# Donor binding in three limits of confinement

## Model, conventions and result

An electron of isotropic effective mass $m$ is bound to a fixed donor of charge $+e$ in a medium of relative permittivity $\varepsilon$. The same $\varepsilon$ holds on both sides of every boundary, so there are no image charges. A hard boundary makes the wave function $\psi$ vanish. The natural units are

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m e^2},\qquad \mathrm{Ry}^*=\frac{\hbar^2}{2m a^{*2}},\qquad \frac{e^2}{4\pi\varepsilon_0\varepsilon a^*}=2\,\mathrm{Ry}^* .$$

With lengths in $a^*$ and energies in $\mathrm{Ry}^*$ the Hamiltonian is

$$H=-\nabla^2-\frac{2}{r}.$$

The binding energy $E_b$ is the lowest electron energy without the donor minus the lowest energy with it, in the same confinement. The results are:

1. **Plane.** An electron confined to a plane that contains the donor has the levels $E_n=-\mathrm{Ry}^*/(n-\tfrac12)^2$, $n=1,2,\dots$, measured from the bottom of the in-plane continuum. Hence $E_b=4\,\mathrm{Ry}^*$. The ground state $\psi\propto e^{-2r/a^*}$ has the mean radius $a^*/2$.
2. **Wall.** For a donor on a hard plane wall, the ground state is the half of the hydrogenic $2p_0$ state that lies in the allowed half-space, and $E_b=\mathrm{Ry}^*/4$.
3. **Small sphere.** For a donor at the centre of a hard sphere of radius $R$,

$$E_b\to S\,\frac{e^2}{4\pi\varepsilon_0\varepsilon R}\quad (R/a^*\to0),\qquad S=2\int_0^1\frac{\sin^2\pi x}{x}\,dx=2.4377.$$

## First derivation: solving the wave equation

### One radial equation

In the plane, write $\psi=r^{-1/2}u(r)e^{iM\varphi}$ with integer $M$. In space, write $\psi=r^{-1}u(r)Y_{lM}$. Both forms lead to

$$-u''+\left[\frac{L(L+1)}{r^2}-\frac2r\right]u=Eu, \tag{1}$$

with $L=|M|-\tfrac12$ in the plane, because then $L(L+1)=M^2-\tfrac14$, and with $L=l$ in space. The admissible solution starts as $u\sim r^{L+1}$. For $M=0$ in the plane, the other solution has $\psi\sim\ln r$ and infinite kinetic energy.

For a bound level, put $E=-\kappa^2$ with $\kappa>0$ and $u=r^{L+1}e^{-\kappa r}\sum_j c_jr^j$. Equation (1) gives

$$c_{j+1}=\frac{2[\kappa(j+L+1)-1]}{(j+1)(j+2L+2)}\,c_j. \tag{2}$$

If the series does not end, choose $\kappa'$ with $\kappa/2<\kappa'<\kappa$. For large $j$ the ratio $c_{j+1}/c_j$ exceeds $2\kappa'/(j+1)$. The series then grows at least as fast as $e^{2\kappa' r}$, apart from a polynomial, and $u$ is not normalisable. The series must therefore end at some $j=k$, which requires $\kappa=1/(k+L+1)$:

$$E=-\frac{1}{(k+L+1)^2},\qquad k=0,1,2,\dots \tag{3}$$

### Plane

With $L=|M|-\tfrac12$ and $n=k+|M|+1$, equation (3) becomes $E_n=-1/(n-\tfrac12)^2$. The lowest level has $k=M=0$, energy $-4$ and $\psi\propto e^{-2r}$. Its mean radius is

$$\langle r\rangle=\frac{\int_0^\infty r^2e^{-4r}dr}{\int_0^\infty r\,e^{-4r}dr}=\frac12 .$$

Without the donor the lowest in-plane energy is zero, so $E_b=4$.

### Wall

Let the electron occupy $z>0$, with the donor at the origin and $\psi=0$ at $z=0$. Extend $\psi$ to $z<0$ as an odd function of $z$. Its expansion in spherical harmonics contains those that are odd in $z$, namely those with $l-|M|$ odd. Each radial factor obeys (1) with $L=l$.

The value $l=0$ is excluded. By (3), the lowest level has $l=1$ and $k=0$, with energy $-\tfrac14$. For $l=1$ the parity condition selects $M=0$, so the state is $\psi\propto r e^{-r/2}\cos\theta=ze^{-r/2}$. The free electron in the half-space has energies down to zero, and thus $E_b=\tfrac14$.

### Small sphere

The term $L(L+1)/r^2$ is positive for $l>0$ and raises the radial energy, so the ground state has $l=0$. With $x=r/R$, $\rho=R/a^*$ and $\epsilon=\rho^2E$, equation (1) reads

$$-u''-\frac{2\rho}{x}u=\epsilon u,\qquad u(0)=u(1)=0. \tag{4}$$

The empty sphere has $u_0=\sin\pi x$ and $\epsilon_0=\pi^2$. The two wave equations give

$$(u_0u'-uu_0')'=\left(\pi^2-\epsilon-\frac{2\rho}{x}\right)uu_0 .$$

The bracket on the left vanishes at both ends. Integration therefore gives, for any $\rho$,

$$\pi^2-\epsilon=2\rho\,\frac{\int_0^1uu_0\,x^{-1}dx}{\int_0^1uu_0\,dx}. \tag{5}$$

Fix the slope $u'(0)=\pi$. The regular solution depends continuously on $\rho$ and $\epsilon$, since $u/x$ stays bounded. At $\rho=0$ the function $u(1)$ crosses zero with a nonzero slope in $\epsilon$ at $\epsilon=\pi^2$. As $\rho\to0$, the lowest root thus tends to $\pi^2$ and $u\to u_0$. Since $\int_0^1\sin^2\pi x\,dx=\tfrac12$, equation (5) yields

$$\frac{\pi^2-\epsilon}{\rho}\to4\int_0^1\frac{\sin^2\pi x}{x}dx=2S .$$

The binding energy is $E_b=\mathrm{Ry}^*(\pi^2-\epsilon)/\rho^2$. Its limiting form is $2S\,\mathrm{Ry}^*a^*/R=S e^2/(4\pi\varepsilon_0\varepsilon R)$. With $2\sin^2\pi x=1-\cos2\pi x$, the integral is

$$S=\gamma+\ln2\pi-\mathrm{Ci}(2\pi),$$

where $\gamma$ is Euler's constant and $\mathrm{Ci}$ the cosine integral.

## Second derivation: factorisation and energy bounds

This route uses the fact that an operator $A^\dagger A$ has no negative expectation value. For a real function $w$, let

$$A=\frac{d}{dr}-w,\qquad A^\dagger=-\frac{d}{dr}-w .$$

Then

$$A^\dagger A=-\frac{d^2}{dr^2}+w^2+w',\qquad AA^\dagger=-\frac{d^2}{dr^2}+w^2-w'. \tag{6}$$

### Plane

Let $h_L$ be the operator on the left of (1), and choose $w_L=(L+1)/r-1/(L+1)$. Equation (6) gives

$$h_L=A_L^\dagger A_L-\frac1{(L+1)^2},\qquad h_{L+1}=A_LA_L^\dagger-\frac1{(L+1)^2}. \tag{7}$$

Let $u$ be a normalised bound state of $h_L$ with energy $E<0$. Then $\|A_Lu\|^2=E+1/(L+1)^2\ge0$. Either $A_Lu=0$ and $E=-1/(L+1)^2$, or $A_Lu$ is an eigenstate of $h_{L+1}$ with the same $E$, because $h_{L+1}A_L=A_Lh_L$.

After $k$ steps of the second kind, the condition is $E\ge-1/(L+k+1)^2$. A negative $E$ violates it for large $k$, so the chain ends with the first alternative and $E=-1/(L+k+1)^2$.

Each of these values occurs. The equation $A_{L+k}u=0$ has the normalisable solution $r^{L+k+1}e^{-r/(L+k+1)}$. The operators $A^\dagger$ carry it down to $h_L$ with nonzero norm at each step.

In the plane $L=|M|-\tfrac12$, and the levels are $-1/(n-\tfrac12)^2$ with $n=k+|M|+1$. The ground state has $L=-\tfrac12$ and energy $-4$. It obeys $u'=\left(\frac1{2r}-2\right)u$. Since $ru^2$ vanishes at both ends,

$$0=\int_0^\infty(ru^2)'dr=\langle1\rangle+\langle1-4r\rangle=2-4\langle r\rangle ,$$

which gives $\langle r\rangle=\tfrac12$ without evaluating a radial integral.

### Wall

Work directly in the half-space with $\psi_0=ze^{-r/2}$, which is positive for $z>0$. Differentiation gives

$$-\nabla^2\psi_0=\left(\frac2r-\frac14\right)\psi_0 .$$

Let $\psi=\psi_0g$ be smooth and zero outside a bounded region that keeps clear of the wall. An integration by parts yields

$$\int\left(|\nabla\psi|^2-\frac2r|\psi|^2\right)d^3r=-\frac14\int|\psi|^2d^3r+\int\psi_0^2|\nabla g|^2d^3r. \tag{8}$$

The last term is not negative. Functions of this kind approximate every admissible $\psi$ in norm and energy, so no state lies below $-\tfrac14$. The function $\psi_0$ is normalisable, vanishes on the wall and has exactly this energy. Thus $E_b=\tfrac14$.

### Small sphere

**Upper bound on the energy.** The normalised trial function $\sqrt2\sin\pi x$ in (4) gives $\epsilon\le\pi^2-2S\rho$.

**Lower bound on the energy.** Apply (6) in the variable $x$ with $w=\pi\cot\pi x-\rho v$ and

$$v(x)=\frac{1}{\sin^2\pi x}\int_0^x\left(\frac2t-2S\right)\sin^2\pi t\,dt .$$

The definition of $S$ makes the integral vanish at $x=1$, so $v$ stays finite there. From $v'+2\pi\cot(\pi x)\,v=2/x-2S$ it follows that

$$-\frac{d^2}{dx^2}-\frac{2\rho}{x}=A^\dagger A+\pi^2-2S\rho-\rho^2v^2. \tag{9}$$

The function $v$ lies between 0 and 1:

- The integral in $v$ starts at zero and ends at zero. Its integrand changes sign once, from positive to negative. Hence $v\ge0$.
- Let $G=(1-v)\sin^2\pi x$. It vanishes at both ends, and $G'=\sin^2\pi x\,[2\pi\cot\pi x-2/x+2S]$. The bracket starts at $2S>0$ and tends to $-\infty$ at $x=1$. It decreases throughout, because $\sin\pi x<\pi x$ makes $1/x^2-\pi^2/\sin^2\pi x$ negative. So $G$ rises and then falls to zero, and $v\le1$.

Equation (9) now gives $\epsilon\ge\pi^2-2S\rho-\rho^2$. Multiplication of both bounds by $\mathrm{Ry}^*/\rho^2$ leads to

$$S\frac{e^2}{4\pi\varepsilon_0\varepsilon R}\;\le\;E_b\;\le\;S\frac{e^2}{4\pi\varepsilon_0\varepsilon R}+\mathrm{Ry}^* . \tag{10}$$

This holds for every $R$. Divided by $e^2/(4\pi\varepsilon_0\varepsilon R)$, the two sides differ by $R/(2a^*)$, which proves the limit. Term-by-term integration of the cosine series gives the constant as

$$S=\sum_{j=1}^\infty\frac{(-1)^{j+1}(2\pi)^{2j}}{2j\,(2j)!}.$$

## Values for a CdSe model

The static dielectric constant of wurtzite CdSe is 9.5 at 300 K (compiled value, Rakita 2019). It is used here as a scalar, together with an assumed effective mass of 0.1 free-electron masses. The model then has $a^*=5.03$ nm and $\mathrm{Ry}^*=15.1$ meV. The nanocrystal radius is set to $R=1.5$ nm, so that $R/a^*=0.298$.

| Limit | Expression | Model value (meV) |
|---|---|---|
| Plane | $4\,\mathrm{Ry}^*$ | 60.3 |
| Wall | $\mathrm{Ry}^*/4$ | 3.77 |
| Small sphere, leading term | $Se^2/(4\pi\varepsilon_0\varepsilon R)$ | 246 |

By (10), the binding energy in this sphere lies between 246.3 and 261.4 meV. A Rayleigh–Ritz calculation for (4) in the six functions $x^{i+1}(1-x)$, $i=0,\dots,5$, gives 249.7 meV. Since it bounds the energy $\epsilon$ from above, this value is a lower bound on $E_b$, and it lies inside the interval.

The binding energy in units of $e^2/(4\pi\varepsilon_0\varepsilon R)$ is plotted against the sphere radius $R$, with the permittivity fixed at 9.5 and the effective mass at 0.1 free-electron masses. As $R$ shrinks, the upper bound in (10) and the Rayleigh–Ritz value both approach the lower bound $S$. At larger radii the interval widens, and the Rayleigh–Ritz value stays closer to its lower edge.

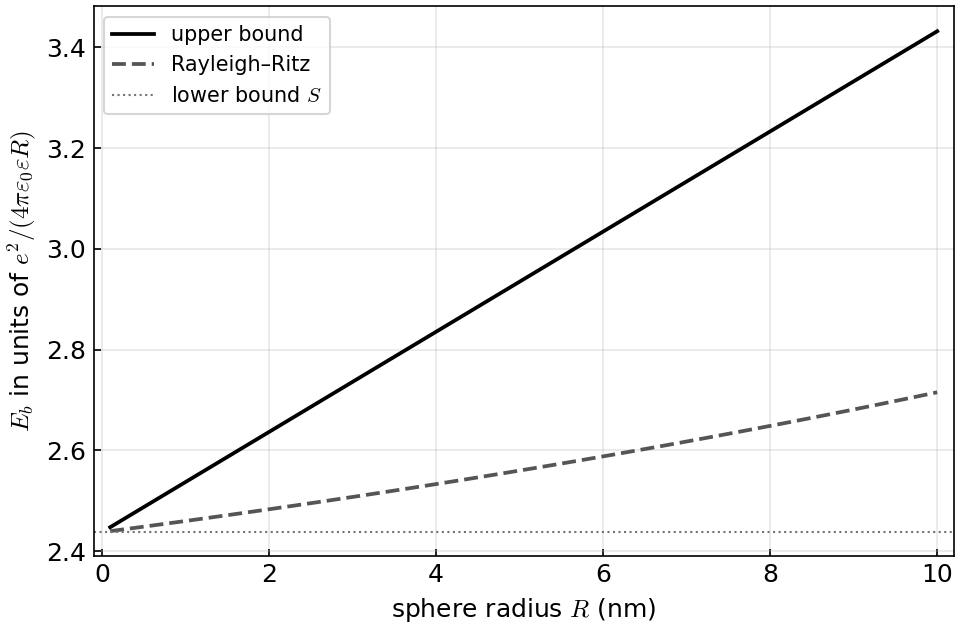

## What each route assumes

**Both routes** assume one isotropic parabolic band, a point charge screened by a uniform $\varepsilon$, and impenetrable boundaries. The plane limit further takes the motion normal to the plane as frozen. The wall limit places the donor on the wall, and the sphere limit places it at the centre.

**The wave-equation route** assumes that the variables separate and that the angular functions are complete. It selects the radial solutions by regularity at the origin together with an outer condition, which is normalisability at infinity for the plane and the wall, and $u=0$ at $r=R$ for the sphere. For the sphere it needs the continuous dependence of the regular solution on $\rho$ and $\epsilon$, and it yields the limit $R/a^*\to0$ without an error bound.

**The factorisation route** assumes finite kinetic energy and boundary behaviour for which the integrated terms vanish, so that $A^\dagger$ acts as the adjoint of $A$. It separates variables for the plane and the sphere, but not for the wall, where it needs a positive solution $\psi_0$. For the sphere it needs the bounded function $v$, and it yields the two-sided bound (10) at any radius.